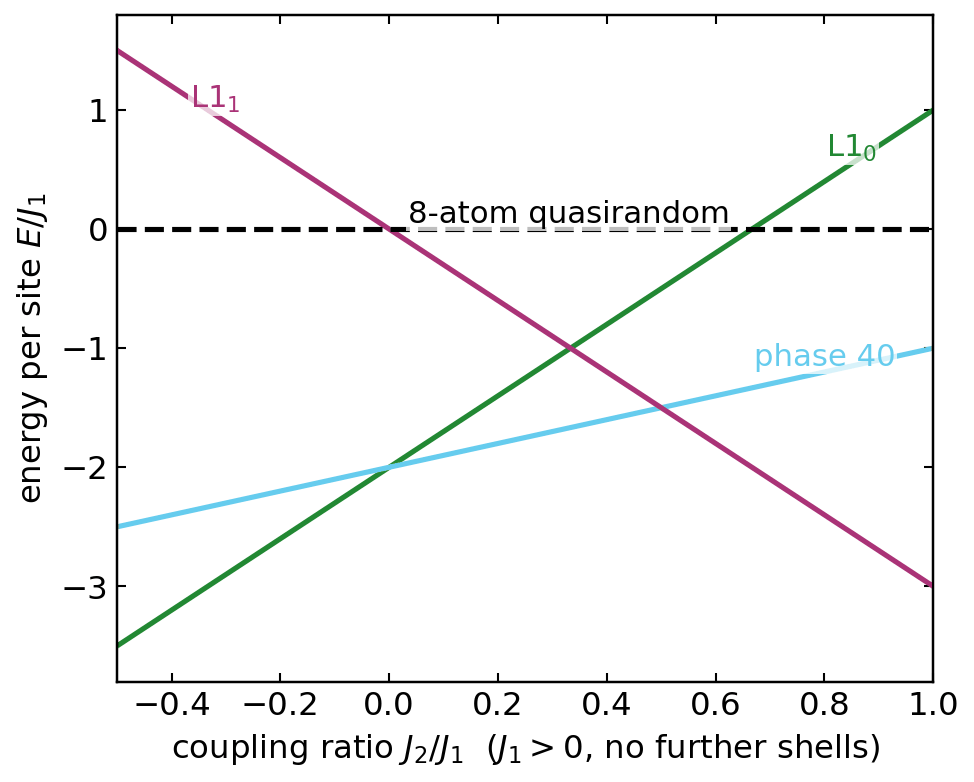

Four equiatomic A-B arrangements on an ideal fcc lattice are compared in a pair-interaction model, with couplings $J_1$ and $J_2$ between first and second neighbours. Follow the lower edge of the bundle from left to right: green, then light blue, then magenta. Read off the two ratios $J_2/J_1$ where the colour changes. Between them lies the window in which phase 40 has the lowest energy of the four.

**Prediction: switch on a third-neighbour coupling, $J_3 = 0.1\,J_1$, and this window closes to a single point.**

Each site has 24 third neighbours, so the new energy per site is $12J_3\Pi_3$, where $\Pi_3$ is the average of like (+1) and unlike (−1) pairs in that shell. It doesn't depend on $J_2$, so every line shifts vertically and keeps its slope. With $j = J_3/J_1$:

| structure | $\Pi_3$ | shift in $E/J_1$ |
|---|---|---|
| L1$_0$ | $-1/3$ | $-4j$ |
| phase 40 | $+1/3$ | $+4j$ |
| L1$_1$ | $0$ | $0$ |
| quasirandom | $+1/24$ | $+j/2$ |

A crossing moves sideways by the relative shift divided by the difference in slope. Green and light blue separate by $8j$, and their slopes differ by 2, so the left edge of the window moves right by $4j$. Light blue rises by $4j$ against magenta, and those slopes differ by 4, so the right edge moves left by $j$. The window therefore narrows by $5j$. Compare that with the width you read.

At $j = 0.1$ the redrawn figure should show all three coloured lines passing through one point, at $J_2/J_1 = 0.4$ and $E/J_1 = -1.2$. The dashed line should have risen by only 0.05. For larger $j$, green would hand over directly to magenta.

Now reverse the sign. For $J_3 = -0.05\,J_1$ the same rule makes the window half as wide again. Which of its edges moves further, and where does it end up?